\section*{The Ohmic localisation transition: the assumption of vanishing bias}

The scaling equations of the kink gas, and the jump of $\langle\sigma_z\rangle$ that follows from them, assume that the bias between the two levels tends to zero. For a magnetic impurity this means zero magnetic field. We keep the bias and derive the first correction it makes. Answer each question before reading on.

\subsection*{The kink gas}

Set $\hbar=k_B=1$ and take zero temperature. The model is
\begin{equation}
H=-\frac{\Delta}{2}\sigma_x-\frac{\epsilon_0}{2}\sigma_z+\frac{\sigma_z}{2}\sum_k\lambda_k(b_k+b_k^\dagger)+\sum_k\omega_k b_k^\dagger b_k ,
\end{equation}
with $\Delta,\epsilon_0>0$ and an Ohmic bath, $\sum_k\lambda_k^2\delta(\omega-\omega_k)=2\alpha_0\omega$ below a cutoff $\omega_c$. In imaginary time $t$, $\sigma_z$ becomes a path $s(t)=\pm1$. Its flips, or kinks, carry alternating charges $q_i=\pm1$, defined by $\dot s=2\sum_i q_i\delta(t-t_i)$. Expanding in $\Delta$ and integrating out the Gaussian bath gives
\begin{equation}\label{gas}
Z\propto\sum_{n}\Big(\frac h2\Big)^{2n}\int\prod_{i=1}^{2n}\frac{dt_i}{\tau}\,
\exp\Big[2\alpha\sum_{i<j}q_iq_j\ln\frac{|t_i-t_j|}{\tau}+\frac{\epsilon}{2}\int s\,dt\Big].
\end{equation}
The times are ordered, both starting signs are summed, and the cutoff is defined by keeping kinks at least $\tau$ apart. Initially $\tau=1/\omega_c$, $h=h_0=\Delta/\omega_c$, $\alpha=\alpha_0$ and $\epsilon=\epsilon_0$. At separations beyond $\tau$, two partial integrations turn the logarithmic term into $(\alpha/4)\iint s(t)s(t')(t-t')^{-2}dt\,dt'$. The gas is thus a ferromagnetic $1/r^2$ Ising chain in a field $\epsilon/2$, with magnetisation $m=\langle\sigma_z\rangle$.

\subsection*{Where the assumption enters}

\paragraph{Predict.} Let $l=\ln(\omega_c\tau)$ and raise $l$ by $dl$. This rescales $\tau$ and removes the closest pairs of kinks. Which operation feels the bias?

\medskip
Neutrality gives $\sum_{i<j}q_iq_j=-n$, so each kink carries a factor $h\tau^{\alpha-1}$. Rescaling keeps this factor fixed, whatever the bias.

For the removal, work to lowest order in $h$ and take the other kinks to be far from the pair compared with $\tau$. Inside a stretch of spin $s$, a pair at time $t$ is a dipole with charges $-s,+s$ and weight
\begin{equation}\label{pair}
dw=\frac{h^2}{4}\,dl\,\frac{dt}{\tau}\,e^{-s\epsilon\tau}\big[1+2\alpha s\tau\phi'(t)\big],
\qquad \phi(t)=\sum_jq_j\ln\frac{|t-t_j|}{\tau}.
\end{equation}
Summing over such pairs adds $\int dw$ to the exponent in \eqref{gas}. The assumption enters here: it replaces $e^{-s\epsilon\tau}$ by 1.

\paragraph{Predict.} Write $e^{-s\epsilon\tau}=\cosh\epsilon\tau-s\sinh\epsilon\tau$. Of the four products in \eqref{pair}, which changes $\alpha$, and which changes $\epsilon$?

\medskip
The cosh term without the dipole adds a constant. The sinh term without the dipole is proportional to $\int s\,dt$ and shifts $\epsilon$. The sinh term with the dipole contains $\int\phi'dt$, which vanishes by neutrality. The cosh term with the dipole shifts $\alpha$, because
\begin{equation}
\int s\,\phi'\,dt=-2\sum_iq_i\phi(t_i)=-4\sum_{i<j}q_iq_j\ln\frac{|t_i-t_j|}{\tau},
\end{equation}
where the self terms, cut off at distance $\tau$, vanish. Therefore
\begin{equation}\label{flow}
\frac{dh}{dl}=(1-\alpha)h,\qquad
\frac{d\alpha}{dl}=-\alpha h^2\cosh\epsilon\tau,\qquad
\frac{d\epsilon}{dl}=-\frac{h^2}{2\tau}\sinh\epsilon\tau .
\end{equation}
For $\epsilon\tau\ll1$ the last two become $d\alpha/dl=-\alpha h^2$ and $d\epsilon/dl=-h^2\epsilon/2$, so $\epsilon^2/\alpha$ is conserved. With $E$ the ground-state energy, $m=-2\,\partial E/\partial\epsilon_0$, and the chain rule gives
\begin{equation}\label{moment}
m=\frac{\partial\epsilon}{\partial\epsilon_0}\,m_l=\sqrt{\frac{\alpha(l)}{\alpha_0}}\;m_l ,
\end{equation}
where $m_l$ is the magnetisation of the gas that remains at scale $l$.

\subsection*{The result at vanishing bias}

Put $x=\alpha-1$ and take $|x|,h\ll1$. Then $dx/dl=-h^2$ and $dh/dl=-xh$, which conserve $x^2-h^2$.

\paragraph{Predict.} For which starting values do the kinks disappear, and what is $m$ then?

\medskip
For $x_0\ge h_0$ the flow ends at $h=0$ and $x=\kappa\equiv\sqrt{x_0^2-h_0^2}$. The spin is localised, $m_l\to1$, and to first order in the couplings
\begin{equation}\label{zero}
\alpha_c=1+h_0,\qquad m(0^+)=1-\frac{x_0-\kappa}{2}.
\end{equation}
For $x_0<h_0$, put $b^2=h_0^2-x_0^2$, so that $dx/dl=-(x^2+b^2)$. Just below $\alpha_c$, where $b\ll h_0$, the flow reaches $h$ of order one after $l^*\simeq\pi/b$. The scale $T^*=\omega_ce^{-l^*}$ obeys
\begin{equation}
\ln\frac{T^*}{\omega_c}\simeq-\frac{\pi}{\sqrt{2h_0(\alpha_c-\alpha_0)}} .
\end{equation}
We take as a premise that flow to large $h$ means delocalisation, $m(0^+)=0$. The magnetisation then jumps from 0 to $1-h_0/2$ at $\alpha_c$.

\subsection*{The first correction}

\paragraph{Predict.} Let $0<\epsilon_0\ll\omega_c$. The product $\epsilon\tau$ grows roughly as $e^l$. Will the correction to $m$ be linear in $\epsilon_0/\omega_c$?

\medskip
Stop the flow at a scale where $\epsilon\tau\ll1$, but where $|x|\ln(1/\epsilon\tau)$ and $h\ln(1/\epsilon\tau)$ are also small. Such a scale exists as long as the couplings stay small. The remaining path is $s=+1$ with dilute reversed stretches of length $u\tau$. By \eqref{gas}, their number per unit time is $(h^2/4\tau)\,u^{-2\alpha}e^{-\epsilon\tau u}du$, and each lowers $\int s\,dt$ by $2u\tau$. Hence
\begin{equation}\label{tail}
m_l=1-\frac{h^2}{2}\int_1^\infty u^{1-2\alpha}e^{-\epsilon\tau u}\,du
\simeq1-\frac{h^2}{2}\Big[\ln\frac{1}{\epsilon\tau}-\gamma\Big],
\end{equation}
where the last step sets $\alpha=1$ in the integrand and $\gamma$ is Euler's constant.

Since $d\ln\sqrt\alpha/dl=-h^2/2$, inserting \eqref{tail} in \eqref{moment} amounts to continuing the unbiased flow by $\ln(1/\epsilon\tau)-\gamma$ and stopping there. With $\epsilon\simeq\epsilon_0$ inside the logarithm, the arbitrary stopping scale cancels:
\begin{equation}\label{biased}
m(\epsilon_0)=1-\frac{x_0-x(l_\epsilon)}{2},\qquad l_\epsilon=\ln\frac{\omega_c}{\epsilon_0}-\gamma .
\end{equation}
The bias suppresses the long reversed stretches, which would have reduced the moment further.

On the localised side, $dx/dl=\kappa^2-x^2$ has the solution $x=\kappa\coth(\kappa l+\theta)$ with $\tanh\theta=\kappa/x_0$. Subtracting \eqref{zero} from \eqref{biased} gives the correction
\begin{equation}\label{result}
\delta m=m(\epsilon_0)-m(0^+)=\kappa\left[\frac{x_0+\kappa}{x_0-\kappa}\,e^{2\kappa l_\epsilon}-1\right]^{-1}.
\end{equation}
For $\kappa>0$ it vanishes as $\epsilon_0^{2\kappa}$, more slowly than linearly because $2\kappa<1$. On the critical line, $\kappa\to0$, it vanishes as an inverse logarithm:
\begin{equation}\label{critical}
\delta m=\frac{x_0}{2(1+x_0l_\epsilon)} .
\end{equation}
These results hold at zero temperature, for $\epsilon_0\ll\omega_c$, and to first order in $x_0$ and $h_0$ at fixed $x_0l_\epsilon$. A shift of $l_\epsilon$ by a constant of order one, such as $\gamma$, is a second-order change, since $d\,\delta m/dl_\epsilon=-h(l_\epsilon)^2/2$.

\paragraph{Predict.} Does the jump survive at fixed $\epsilon_0>0$?

\medskip
It does not. Just below $\alpha_c$ the solution is $x=b\cot[bl+\arctan(b/x_0)]$. As $b\to0$ at the finite scale $l_\epsilon$, this tends to $x_0/(1+x_0l_\epsilon)$, the value reached from the localised side. So $m$ passes continuously through $\alpha_c$.

\subsection*{Size for a ferromagnetic Kondo impurity}

Couple an impurity spin $\mathbf S=\boldsymbol\sigma/2$ to the conduction-electron spin density $\mathbf s_e$ at its site by $J_zS^zs_e^z+J_\perp(S^xs_e^x+S^ys_e^y)$. Take a flat band with density of states $\rho$ per spin, and let a field $B$ act on the impurity but not on the band. To first order in $\rho J_z$ and $\rho J_\perp$, the bosonisation mapping onto the Ohmic model reads
\begin{equation}
x_0=-\rho J_z,\qquad h_0=\rho|J_\perp|,\qquad \epsilon_0=g\mu_BB .
\end{equation}
Ferromagnetic exchange with $-J_z\ge|J_\perp|$ is therefore localised, and the isotropic case lies on the critical line.

Assume a model impurity with $\rho|J_z|=0.1$, $\omega_c=1$ eV and $g=2$. Isotropic exchange gives $m(0^+)=0.95$. An easy-axis variant with an assumed $\rho|J_\perp|=0.06$ has $\kappa=0.08$ and $m(0^+)=0.99$.

\paragraph{Predict.} What share $f=\delta m/[1-m(0^+)]$ of the missing moment does a field of 1 T restore?

\medskip
Equations \eqref{critical} and \eqref{result} give these values for the model:
\begin{center}
\begin{tabular}{cccccc}
 & & \multicolumn{2}{c}{isotropic} & \multicolumn{2}{c}{easy axis}\\
$B$ (T) & $l_\epsilon$ & $\delta m$ & $f$ & $\delta m$ & $f$\\
\hline
0.01 & 13.1 & 0.022 & 0.43 & 0.0011 & 0.11\\
0.1 & 10.8 & 0.024 & 0.48 & 0.0016 & 0.16\\
1 & 8.5 & 0.027 & 0.54 & 0.0024 & 0.24\\
10 & 6.2 & 0.031 & 0.62 & 0.0034 & 0.34
\end{tabular}
\end{center}

For isotropic exchange at 1 T, the correction is 2.8 per cent of $m(0^+)$ and 234 times the linear estimate $\epsilon_0/\omega_c$. It restores about half of the missing moment. Lowering the field from 10 T to 0.01 T reduces it by less than a third. Because $f=1/(1+x_0l_\epsilon)$ on the critical line, reaching $f=1/10$ requires $l_\epsilon=9/x_0$, a bias 39 decades below $\omega_c$.

The long tail of the isotropic curve in the figure is this inverse logarithm: the share $f$ is plotted against the number of decades by which the bias lies below $\omega_c$, at fixed $\rho|J_z|=0.1$. The easy-axis curve, with $\rho|J_\perp|=0.06$, dies away as $\epsilon_0^{2\kappa}$ with $2\kappa=0.16$ and reaches $f=1/10$ after only 6.2 decades.

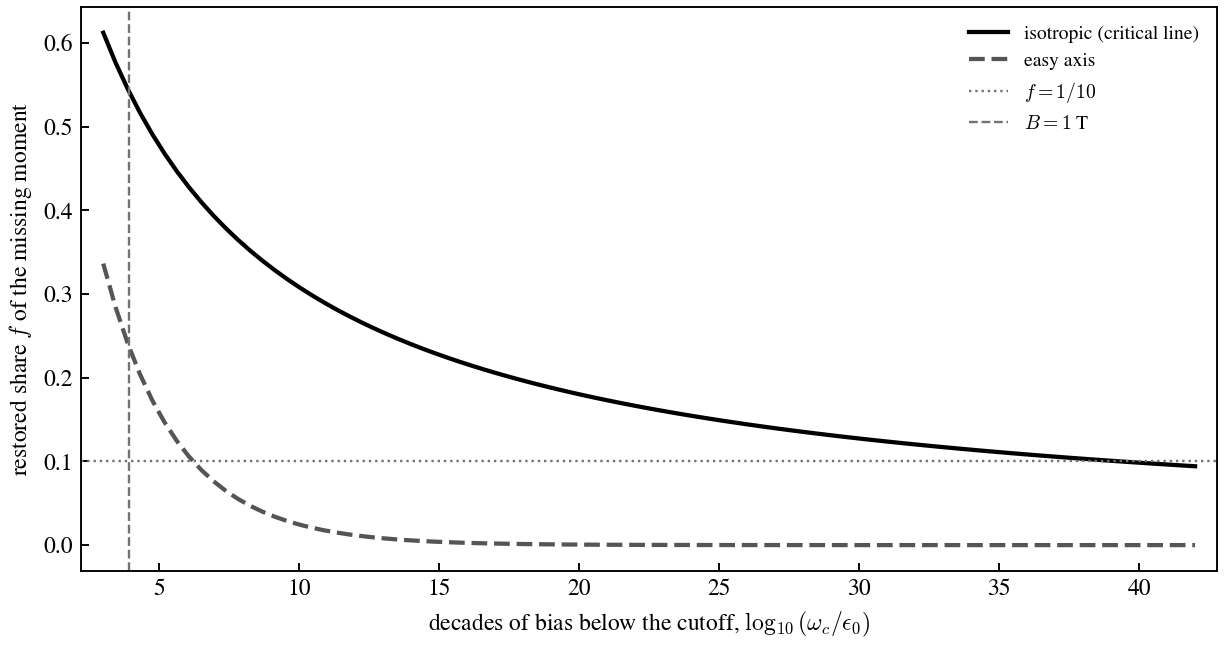

